\paragraph{What is assumed.}
An ion or a charged vacancy is represented by a classical particle with one coordinate $x$, measured along its migration path. Without a field its energy is
\begin{equation}\label{eq:U0}
U_0(x)=\frac{W}{2}\left(1-\cos\frac{2\pi x}{a}\right).
\end{equation}
The sites lie at integer multiples of the period $a$, and the crests lie halfway between them. The barrier $W>0$ is counted from trough to crest, so the amplitude of the cosine is $W/2$.

Three premises fix the action of the field. First, the field is static, uniform and parallel to the path. Second, the particle couples to it through a constant charge, so that the force is $qE$, where $E$ is the field that acts on the particle. Third, the field leaves $W$ and $a$ unchanged, and other defects add nothing to the energy. The $x$ axis points along the force. Thus $q$ and $E$ are magnitudes, and ``forward'' means along the force for either sign of the charge. The total energy is
\begin{equation}\label{eq:U}
U(x)=U_0(x)-qEx,\qquad U(x+a)=U(x)-qEa .
\end{equation}
By the second relation, every period has the same shape as the one before it and lies lower by $qEa$. It therefore suffices to find the barriers around one site.

\paragraph{Where the $\pi$ in the reduced field comes from.}
The slope of the lattice energy is $U_0'(x)=(\pi W/a)\sin(2\pi x/a)$, so the largest restoring force that the lattice can exert is $\pi W/a$. Define $f$ as the ratio of the electric force to this force, and introduce a phase $\theta$:
\begin{equation}\label{eq:f}
f=\frac{qEa}{\pi W},\qquad \theta=\frac{2\pi x}{a}.
\end{equation}
Then $qEx=(\pi Wf/a)(a\theta/2\pi)=Wf\theta/2$, and the energy becomes
\begin{equation}\label{eq:Ured}
U=\frac{W}{2}\left(1-\cos\theta-f\theta\right).
\end{equation}
In units of $W$ and $a$, the landscape depends on the single parameter $f$.

\paragraph{The site and the crest both move.}
A barrier is the energy difference between a maximum and an adjacent minimum of $U$, so the stationary points must be located with the field present. Differentiating Eq.~\eqref{eq:Ured} gives
\begin{equation}\label{eq:derivs}
U'(x)=\frac{\pi W}{a}\left(\sin\theta-f\right),\qquad
U''(x)=\kappa_0\cos\theta,\qquad
\kappa_0=\frac{2\pi^2W}{a^2}.
\end{equation}
For $0\le f<1$ the condition $\sin\theta=f$ has two solutions in each period. With the principal branches, for which $\arcsin f$ and $\arccos f$ lie between $0$ and $\pi/2$ and add up to $\pi/2$, they are
\begin{equation}\label{eq:points}
\theta_{\min}=\arcsin f,\qquad \theta_{\max}=\pi-\arcsin f .
\end{equation}
The cosine is $+\sqrt{1-f^2}$ at the first and $-\sqrt{1-f^2}$ at the second. The curvatures are therefore $+\kappa$ and $-\kappa$, with
\begin{equation}\label{eq:kappa}
\kappa=\kappa_0\sqrt{1-f^2},
\end{equation}
which identifies the first point as the minimum and the second as the maximum. The minimum has moved forward by $(a/2\pi)\arcsin f$, and the maximum has moved backward by the same distance. Their phase difference is $\pi-2\arcsin f=2\arccos f$, so the distance from site to crest is
\begin{equation}\label{eq:d}
d=x_{\max}-x_{\min}=\frac{a}{\pi}\arccos f .
\end{equation}
It equals $a/2$ at zero field and decreases as the field grows.

\paragraph{The subtraction, term by term.}
The forward barrier is $W_+=U(x_{\max})-U(x_{\min})$. In Eq.~\eqref{eq:Ured} the constant cancels, leaving
\begin{equation}\label{eq:subtract}
W_+=\frac{W}{2}\left(\cos\theta_{\min}-\cos\theta_{\max}\right)
-\frac{Wf}{2}\left(\theta_{\max}-\theta_{\min}\right).
\end{equation}
The first bracket is $2\sqrt{1-f^2}$ and the second is $2\arccos f$. Hence
\begin{equation}\label{eq:result}
\boxed{\,W_+=W\,g(f),\qquad g(f)=\sqrt{1-f^2}-f\arccos f\,}
\end{equation}
for $0\le f<1$. No expansion in the field has been made: Eq.~\eqref{eq:result} is exact for the potential \eqref{eq:U}.

Since $Wf\arccos f=qEd$, the result can also be written
\begin{equation}\label{eq:split}
W_+=W\sqrt{1-f^2}-qEd .
\end{equation}
The first term is the lattice energy gained between the displaced site and the displaced crest. The second is the work done by the field over the distance between them. Both the lattice energy and the distance depend on the field.

\paragraph{The backward barrier needs no new calculation.}
The crest behind the site is at $x_{\max}-a$. By Eq.~\eqref{eq:U} it is higher than the crest in front by $qEa$, so the backward barrier is
\begin{equation}\label{eq:back}
W_-=W_++qEa=W\left[\sqrt{1-f^2}+f\left(\pi-\arccos f\right)\right].
\end{equation}
The difference $W_--W_+=qEa$ follows from periodicity and the uniform force, without use of the sinusoidal shape.

\paragraph{Why the slope measures a length.}
When $W_+$ is differentiated with respect to $E$, the motion of each stationary point contributes $U'(x)\,dx/dE$. This is zero because $U'$ vanishes there. What remains is the explicit dependence $\partial U/\partial E=-qx$, taken at the two points:
\begin{equation}\label{eq:slope}
\frac{dW_+}{dE}=-q\left(x_{\max}-x_{\min}\right)=-qd .
\end{equation}
Direct differentiation of Eq.~\eqref{eq:result} agrees. The square root gives $-f/\sqrt{1-f^2}$, and the derivative of the arccosine gives the opposite term, so
\begin{equation}\label{eq:gderivs}
g'(f)=-\arccos f,\qquad g''(f)=\frac{1}{\sqrt{1-f^2}} .
\end{equation}
The barrier is thus a strictly decreasing, strictly convex function of the field on $0\le f<1$. By Eqs.~\eqref{eq:split} and \eqref{eq:slope}, the tangent to $W_+(E)$ at a given field has slope $-qd$ and meets the axis $E=0$ at $W\sqrt{1-f^2}$. A straight line fitted to the barrier near a nonzero field therefore gives an intercept below $W$ and a length below $a/2$.

\paragraph{Where $qEa/2$ comes from, and what follows it.}
Substituting $\arccos f=\pi/2-\arcsin f$ in Eq.~\eqref{eq:result} isolates a term $-\pi Wf/2$, which is $-qEa/2$. Together with Eq.~\eqref{eq:back} this gives
\begin{equation}\label{eq:rdef}
W_\pm=W\mp\frac{qEa}{2}+W\,r(f),\qquad
r(f)=\sqrt{1-f^2}+f\arcsin f-1 .
\end{equation}
For $W_+$, the first two terms equal $U(a/2)-U(0)$, the energy difference between the undisplaced crest and the undisplaced site. The factor $1/2$ thus expresses the position of the crest midway between sites. The remainder $Wr$ is the whole effect of the displacements, and it is the same for both directions.

To expand it, note that $r(0)=r'(0)=0$ and $r''=g''$. The binomial series gives $r''=\sum_{n\ge0}\binom{2n}{n}f^{2n}/4^n$ for $|f|<1$. A power series may be integrated term by term inside its radius of convergence, and two integrations yield
\begin{equation}\label{eq:rseries}
r(f)=\sum_{n=0}^{\infty}\binom{2n}{n}\frac{f^{2n+2}}{4^n(2n+1)(2n+2)}
=\frac{f^2}{2}+\frac{f^4}{24}+\frac{f^6}{80}+\cdots .
\end{equation}
In the original variables the forward barrier begins
\begin{equation}\label{eq:expansion}
W_+=W-\frac{qEa}{2}+\frac{(qEa)^2}{2\pi^2W}+\frac{(qEa)^4}{24\pi^4W^3}+\cdots .
\end{equation}

\paragraph{Why the correction is positive, and how large it is.}
Insert the points \eqref{eq:points} separately into Eq.~\eqref{eq:Ured}:
\begin{equation}\label{eq:levels}
U(x_{\min})=-\frac{Wr}{2},\qquad
U(x_{\max})=W-\frac{qEa}{2}+\frac{Wr}{2}.
\end{equation}
The true minimum lies below $U(0)$ by $Wr/2$, and the true maximum lies above $U(a/2)$ by the same amount. Both displacements therefore raise the barrier above its linear estimate. To lowest order each contributes $(qE)^2/2\kappa_0$, the energy by which a spring of stiffness $\kappa_0$ relaxes under the force $qE$. The two contributions add up to the quadratic term of Eq.~\eqref{eq:expansion}.

All coefficients in Eq.~\eqref{eq:rseries} are positive, so $r/f^2$ increases with $f$. It starts from $1/2$, and by Eq.~\eqref{eq:rdef} it reaches $\pi/2-1$ at $f=1$. The error of the linear estimate is therefore bounded on both sides:
\begin{equation}\label{eq:bounds}
\frac{Wf^2}{2}\le W_+-\left(W-\frac{qEa}{2}\right)\le\left(\frac{\pi}{2}-1\right)Wf^2 .
\end{equation}

\paragraph{Where the barrier vanishes.}
As $f\to1$, both terms of $g$ tend to zero. Since $g$ is strictly decreasing, it is positive for every smaller $f$. The forward barrier therefore first vanishes at
\begin{equation}\label{eq:Ec}
E_c=\frac{\pi W}{qa},
\end{equation}
and $f=E/E_c$. At this field the site and the crest merge at $x=a/4$, where the restoring force of the lattice is largest. For $f>1$, Eq.~\eqref{eq:derivs} gives $U'<0$ everywhere, so there is no minimum from which to count a barrier. The linear estimate reaches zero earlier, at $E=2W/qa$ or $f=2/\pi$, where the barrier is still $g(2/\pi)\,W$, that is, 0.211 times $W$.

To find how the barrier closes, put $f=\cos\varphi$. Then $g=\sin\varphi-\varphi\cos\varphi=\varphi^3/3+O(\varphi^5)$, while $1-f=\varphi^2/2+O(\varphi^4)$. Eliminating $\varphi$ gives
\begin{equation}\label{eq:closing}
W_+=\frac{2\sqrt2}{3}\,W\,(1-f)^{3/2}\left[1+O(1-f)\right].
\end{equation}
The barrier reaches zero with zero slope, as Eq.~\eqref{eq:slope} requires when $d\to0$.

The plot below shows the exact barrier $W_+/W=g(f)$, which has no other parameter, together with the linear estimate (cut off at zero) and the leading term of Eq.~\eqref{eq:closing}. The linear estimate is the tangent at $f=0$ and falls ever further below the convex exact curve, reaching zero at $f=2/\pi$ while 0.211 times $W$ still remains. The $3/2$ power law merges with the exact curve as $f\to1$ and stays close to it over the whole range, giving 0.943 times $W$ instead of $W$ at zero field.

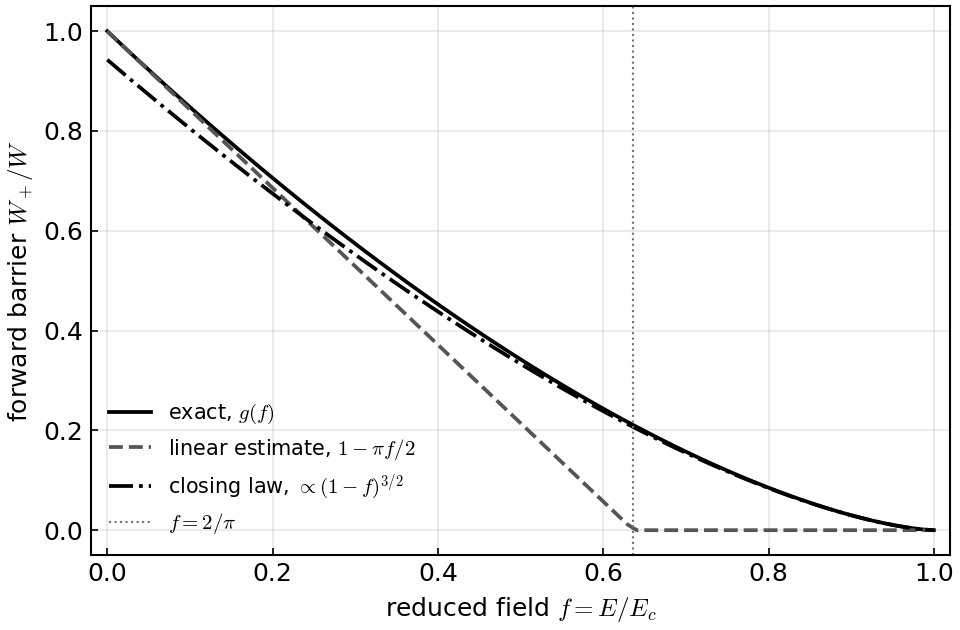

\paragraph{A velocity needs a further premise.}
The energy landscape does not by itself fix a time scale. Assume overdamped Brownian motion at temperature $T$, with a constant diffusion coefficient $D$ for motion in a flat potential, and write $\beta=1/k_BT$. With the Einstein relation, the current of a probability density $\rho(x)$ is
\begin{equation}\label{eq:current}
J=-D\left(\rho'+\beta U'\rho\right)=-De^{-\beta U}\left(\rho\,e^{\beta U}\right)'.
\end{equation}
In the steady state $J$ is constant. Take $\rho$ periodic and normalised to one particle per period, so that the drift velocity is $v=\int_0^aJ\,dx=Ja$. Multiply Eq.~\eqref{eq:current} by $e^{\beta U}$ and integrate from $x$ to $x+a$. The periodicity of $\rho$ and Eq.~\eqref{eq:U} give
\begin{equation}\label{eq:once}
J\int_0^a e^{\beta U(x+y)}\,dy=D\,\rho(x)\,e^{\beta U(x)}\left(1-e^{-\beta qEa}\right).
\end{equation}
Dividing by $e^{\beta U(x)}$ and integrating over one period removes $\rho$:
\begin{equation}\label{eq:v}
v=\frac{aD}{K}\left(1-e^{-\beta qEa}\right),\qquad
K=\int_0^a\!dx\int_0^a\!dy\;e^{\beta[U(x+y)-U(x)]}.
\end{equation}
With $s=\pi y/a$, the formula for a difference of cosines turns the energy difference in the exponent into
\begin{equation}\label{eq:exponent}
U(x+y)-U(x)=W\left[\sin s\,\sin(\theta+s)-fs\right].
\end{equation}
The average of $e^{z\sin(\theta+s)}$ over a period of $\theta$ is the modified Bessel function $I_0(z)$, so one integral remains:
\begin{equation}\label{eq:K}
K=\frac{a^2}{\pi}\int_0^\pi I_0(\beta W\sin s)\,e^{-\beta Wfs}\,ds .
\end{equation}

\paragraph{Why this barrier is the one in the Boltzmann factor.}
For $0<s<\pi$, the expression \eqref{eq:exponent} is largest when $\sin(\theta+s)=1$, where it equals $W(\sin s-fs)$. For $f<1$ this concave function of $s$ peaks at $s=\arccos f$, with the value $Wg(f)$. The largest exponent in $K$ is therefore $\beta W_+$, reached at $x=x_{\min}$ and $y=d$. This is a second derivation of Eq.~\eqref{eq:result}.

Now let $\beta W\to\infty$ at fixed $f<1$. The integrand is periodic in $x$, so the interval of $x$ can be centred on $x_{\min}$, and the peak is then interior to the domain. Laplace's method applies. In the variables $x$ and $x+y$ the peak is a product of two Gaussians, each with the curvature $\kappa$ of Eq.~\eqref{eq:kappa}, and each contributes $\sqrt{2\pi/\beta\kappa}$. Thus $K\simeq(2\pi/\beta\kappa)\,e^{\beta W_+}$. With Eq.~\eqref{eq:back}, the velocity takes the activated form
\begin{equation}\label{eq:vA}
v_{\mathrm A}=a\nu_0\sqrt{1-f^2}\left(e^{-\beta W_+}-e^{-\beta W_-}\right),\qquad
\nu_0=\frac{\beta D\kappa_0}{2\pi}=\frac{\pi\beta WD}{a^2}.
\end{equation}
This is the step length $a$ times the difference of a forward and a backward hopping rate. The two rates share the attempt frequency $\nu_0\sqrt{1-f^2}$, and their ratio is $e^{\beta qEa}$.

\paragraph{What the hyperbolic sine leaves out.}
Inserting Eq.~\eqref{eq:rdef} into Eq.~\eqref{eq:vA} separates the linear lowering from the rest:
\begin{equation}\label{eq:sinh}
v_{\mathrm A}=v_{\mathrm L}\sqrt{1-f^2}\;e^{-\beta Wr(f)},\qquad
v_{\mathrm L}=2a\nu_0\,e^{-\beta W}\sinh\frac{\beta qEa}{2}.
\end{equation}
Here $v_{\mathrm L}$ is the velocity obtained with the barriers $W\mp qEa/2$ and a fixed attempt frequency. Both factors that multiply it are below one for $0<f<1$, so $v_{\mathrm L}$ exceeds $v_{\mathrm A}$.

By Eq.~\eqref{eq:bounds}, the error of the linear barrier is small compared with $W$ when $f^2\ll1$. In the velocity that error is compared with $k_BT$ instead, and agreement requires $\beta Wf^2/2\ll1$, or
\begin{equation}\label{eq:E1}
E^2\ll E_1^2,\qquad E_1=E_c\sqrt{\frac{2k_BT}{W}}=\frac{\pi\sqrt{2Wk_BT}}{qa}.
\end{equation}
In the activated limit $\beta W\gg1$ this is the stricter of the two conditions.

\paragraph{Numbers for a model oxygen vacancy in HfO$_2$.}
Represent the vacancy by the potential \eqref{eq:U0} with an assumed barrier $W$ of 0.7 eV, an assumed period $a$ of 0.25 nm and an assumed charge $q$ of 2 elementary charges. Fix $D$ through an assumed attempt frequency $\nu_0$ of 10¹² s$^{-1}$. The results below belong to this model. Let the field acting on the vacancy be 1 V/nm and the temperature 300 K, so that $\beta W$ is 27.1.

The barrier vanishes at a field $E_c$ of 4.40 V/nm, whereas the linear estimate would vanish at 2.80 V/nm. At the chosen field $f$ is 0.227. The site and the crest each move by 0.0091 nm, and their distance $d$ shrinks from 0.125 nm to 0.107 nm.

Equation~\eqref{eq:result} gives a forward barrier of 0.468 eV, and Eq.~\eqref{eq:back} gives a backward barrier of 0.968 eV. The linear estimate $W-qEa/2$ is 0.450 eV. It falls short by 18.17 meV, which lies between the bounds of 18.09 meV and 20.65 meV set by Eq.~\eqref{eq:bounds}. The shortfall is 3.9 percent of the forward barrier, but it is 0.70 times $k_BT$, because the field is comparable with $E_1$, here 1.20 V/nm.

Numerical evaluation of Eq.~\eqref{eq:K}, inserted in Eq.~\eqref{eq:v}, gives a drift velocity of 3.25 $\mu$m/s. The activated form \eqref{eq:vA} gives 3.32 $\mu$m/s, which is 2.2 percent higher. The hyperbolic sine with linear barriers gives 6.89 $\mu$m/s. It exceeds the activated form by a factor of 2.07, the product of 2.02 from the barrier and 1.03 from the attempt frequency.